\section*{Lean of a two-layer line: limits and scaling}

\subsection*{Model and conventions}

An upright amorphous silicon line of height $H$ carries an oxide on one sidewall. The oxide has thickness $t_1$, the silicon $t_2$, and $w=t_1+t_2$.

\begin{itemize}
\item Both layers are linear elastic, perfectly bonded and uniform in height. Their plane-strain moduli are equal until the last but one section.
\item The line is long, and its strain along its length is held at one common value. The mismatch $e>0$ is the excess vertical strain of the oxide over the silicon if the layers were separated under that constraint. It is small and does not depend on the thicknesses.
\item The base fixes the position and the vertical slope of the mid-line. Curvature is uniform from base to tip, and no external load acts.
\item $H$ is the mid-line length after relaxation. The lean $\Delta$ is the horizontal displacement of the mid-line at the tip, positive towards the silicon side.
\end{itemize}

\subsection*{Dimensional analysis}

No load acts, so no external stress is available to compare with the common modulus, and the modulus drops out:
\begin{equation}
\frac{\Delta}{H}=F\!\left(e,\frac{H}{w},\varphi\right),\qquad \varphi=\frac{t_1}{w}.
\end{equation}
Mechanics merges the three arguments into one. Let $x$ run from the outer oxide face, and write the vertical strain as $\varepsilon_0-\kappa(x-w/2)$. The stress is proportional to this strain minus the free strain, which is $e$ in the oxide and $0$ in the silicon. Zero moment about the mid-plane gives
\begin{equation}
-\kappa\,\frac{w^3}{12}=\int_0^{t_1}e\left(x-\frac w2\right)dx=-\frac{e\,t_1t_2}{2},
\end{equation}
\begin{equation}
\kappa=\frac{6e\,t_1t_2}{w^3}=\frac{6e}{w}\,\varphi(1-\varphi).
\label{kappa}
\end{equation}
The mid-line is a circular arc with tip angle $\theta=\kappa H$. Integrating the sine of its slope angle gives
\begin{equation}
\frac{\Delta}{H}=\frac{1-\cos\theta}{\theta}.
\label{arc}
\end{equation}

\subsection*{Small angle: the maximum lean}

Expanding (\ref{arc}) for $\theta\ll1$,
\begin{equation}
\Delta=\frac{\kappa H^2}{2}\left(1-\frac{\theta^2}{12}+\dots\right)
\simeq\frac{3e\,t_1t_2H^2}{w^3}.
\label{lean}
\end{equation}
At fixed $w$ the product $t_1t_2$ is greatest for $t_1=t_2=w/2$, hence
\begin{equation}
\Delta\le\Delta_m=\frac{3eH^2}{4w}.
\label{bound}
\end{equation}
The bound also holds for finite angles, because $1-\cos\theta\le\theta^2/2$.

Scaling at fixed $\varphi$: $\Delta\propto e$, $\Delta\propto H^2$, $\Delta\propto1/w$. If all lengths shrink by one factor, $\Delta/w$ stays the same. For equal layers the lean reaches one line width at
\begin{equation}
\frac Hw=\sqrt{\frac{4}{3e}},\qquad \theta=\sqrt{3e},
\end{equation}
which lies in the small-angle regime when $3e\ll1$.

\subsection*{Large angle: tall, narrow or strongly mismatched lines}

Raising $e$ or $H$, or lowering $w$ at fixed $\varphi$, raises $\theta$. The ratio (\ref{arc}) grows until
\begin{equation}
\tan\frac{\theta_*}{2}=\theta_*,\qquad 0<\theta_*<\pi .
\end{equation}
The root is $\theta_*=$ 2.331, where $\Delta/H=$ 0.7246. Beyond it the arc curls back. At $\theta=\pi$ the tip height $\sin\theta/\kappa$ vanishes, which ends the model's range. Just below this end,
\begin{equation}
\frac{\Delta}{H}=\frac2\pi\left(1+\frac{\pi-\theta}{\pi}+\dots\right).
\end{equation}
Equal layers have the tip angle $\theta_m=3eH/(2w)$. They give the greatest lean as long as $\theta_m\le\theta_*$, that is, up to the crossover height
\begin{equation}
H_*=\frac{2w\,\theta_*}{3e}.
\end{equation}
For $\theta_*<\theta_m<\pi$ the greatest lean moves to the two unequal splits with $4\varphi(1-\varphi)\theta_m=\theta_*$. The bound (\ref{bound}) still holds there but is not reached.

\subsection*{Thickness split at fixed total width}

In the small-angle regime $\Delta/\Delta_m=4\varphi(1-\varphi)$.

\begin{itemize}
\item Thin oxide: $\Delta/\Delta_m=4\varphi\,(1-\varphi)$, linear in $\varphi$ with relative correction $-\varphi$. Thin silicon follows by $\varphi\to1-\varphi$.
\item Near equal layers, $\varphi=\tfrac12+\delta$: $\Delta/\Delta_m=1-4\delta^2$. An error in the split enters at second order.
\item Crossover: the line $4\varphi$ meets the plateau $1$ at $\varphi=\tfrac14$, where the lean is $\tfrac34\Delta_m$.
\end{itemize}

\subsection*{Thickness split at fixed silicon thickness}

Now compare lines with the same finished $t_2$ and different $t_1$. With $u=t_1/t_2$,
\begin{equation}
\Delta=\frac{3eH^2}{t_2}\,\frac{u}{(1+u)^3},\qquad
\frac{u}{(1+u)^3}=
\begin{cases}
u\,(1-3u+\dots), & u\ll1,\\
u^{-2}(1-3/u+\dots), & u\gg1.
\end{cases}
\end{equation}
The two leading forms cross at $u=1$, where the lean is one eighth of either. The derivative vanishes at $1+u=3u$, so the maximum sits at $u=\tfrac12$:
\begin{equation}
\Delta_{\max}\big|_{t_2}=\frac{4eH^2}{9t_2}.
\end{equation}
The optimum at equal layers therefore belongs to fixed $w$, not to fixed $t_2$.

\subsection*{Unequal moduli}

Let the plane-strain moduli be $E_1$ and $E_2$, with $e$ kept as defined. The oxide carries a compressive force $P$ per unit length of line, the silicon an equal tensile force. Moment balance and equal strain at the interface read
\begin{equation}
\frac{Pw}{2}=\frac{\kappa}{12}\left(E_1t_1^3+E_2t_2^3\right),\qquad
e=P\left(\frac1{E_1t_1}+\frac1{E_2t_2}\right)+\frac{\kappa w}{2}.
\end{equation}
Eliminating $P$ and completing the square,
\begin{equation}
\kappa=\frac{6e\,w\,E_1E_2t_1t_2}{\left(E_1t_1^2-E_2t_2^2\right)^2+4E_1E_2t_1t_2w^2}\le\frac{3e}{2w}.
\label{general}
\end{equation}
The bound (\ref{bound}) thus survives any modulus ratio $r=E_1/E_2$. The greatest curvature moves to $E_1t_1^2=E_2t_2^2$, or $t_1=w/(1+\sqrt r)$.

Near $r=1$, with $\kappa_1$ the equal-modulus value (\ref{kappa}),
\begin{equation}
\frac{\kappa}{\kappa_1}=1+(r-1)(1-2\varphi)\left[\varphi^2+(1-\varphi)^2\right]+\dots
\end{equation}
For equal thicknesses the linear term vanishes, and
\begin{equation}
\frac{\kappa}{\kappa_1}=\frac{16r}{r^2+14r+1}=
\begin{cases}
1-(r-1)^2/16+\dots, & r\to1,\\
(16/r)(1-14/r+\dots), & r\gg1.
\end{cases}
\end{equation}
This ratio falls to one half at $r=9+4\sqrt5=$ 17.9 and, by symmetry, at the reciprocal value.

\subsection*{Numbers for the model line}

Given: $H=$ 120 nm, $w=$ 20 nm, $t_1=$ 4 nm. Assumed: $e=$ 0.004 and, for the unequal-modulus row, $r=$ 0.6. The results belong to this model line.

\begin{center}
\begin{tabular}{ll}
Quantity & Value\\ \hline
Lean, equal moduli, from (\ref{lean}) & 1.38 nm\\
Greatest lean at this $w$, $\Delta_m$ & 2.16 nm\\
Lean with the assumed $r$, from (\ref{general}) & 1.09 nm\\
Tip angle of equal layers, $\theta_m$ & 0.0360 rad\\
Relative arc correction, $\theta_m^2/12$ & 1.1 × 10⁻⁴\\
Height at which $\Delta_m=w$ & 365 nm\\
Crossover height $H_*$ & 7770 nm\\
Greatest lean at this $t_2$ & 1.60 nm\\
Oxide thickness for that lean & 8 nm
\end{tabular}
\end{center}

The given height lies below both crossover heights, so the quadratic law applies. The oxide fraction $\varphi=$ 0.200 lies below $\tfrac14$, on the thin-oxide side of the split. Here the lean is 64 percent of $\Delta_m$. The assumed modulus ratio lowers it by 21.4 percent, in the direction given by the linear term for $r<1$ and $\varphi<\tfrac12$.

The plot below shows the small-angle lean for equal moduli against the oxide thickness, once at fixed $w=$ 20 nm and once at fixed $t_2=$ 16 nm, with $H=$ 120 nm and $e=$ 0.004 in both cases. The curves cross at the model line and then separate: at fixed $w$ the lean peaks at equal layers, $t_1=$ 10 nm, and at fixed $t_2$ it has a lower, flatter maximum at $t_1=$ 8 nm.

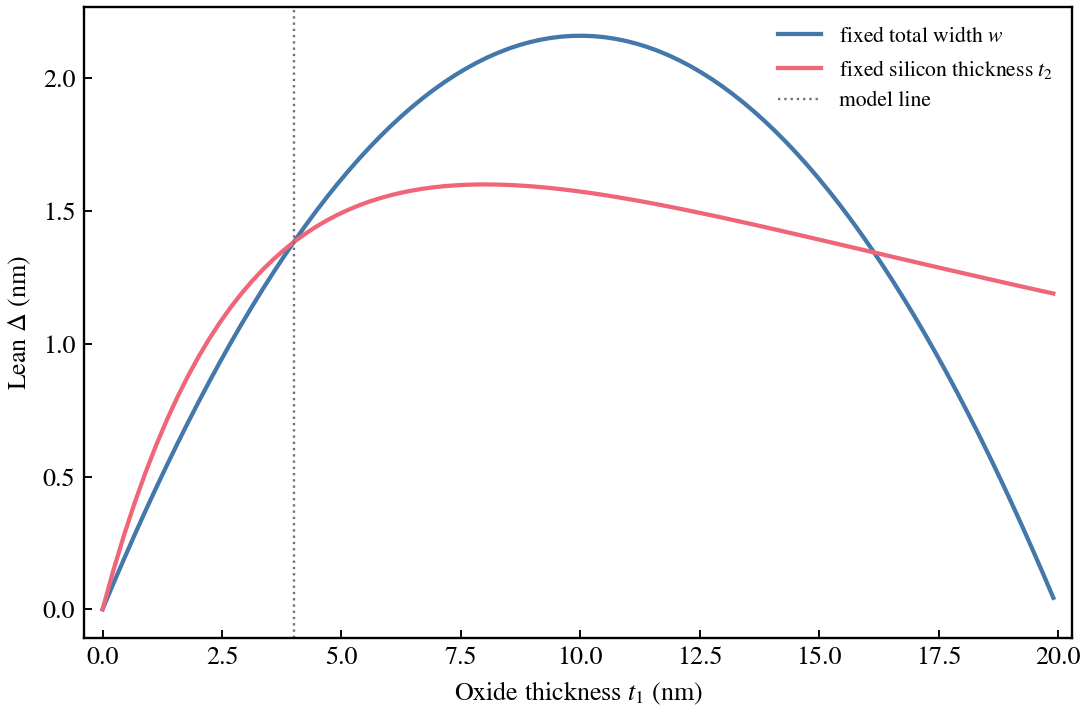

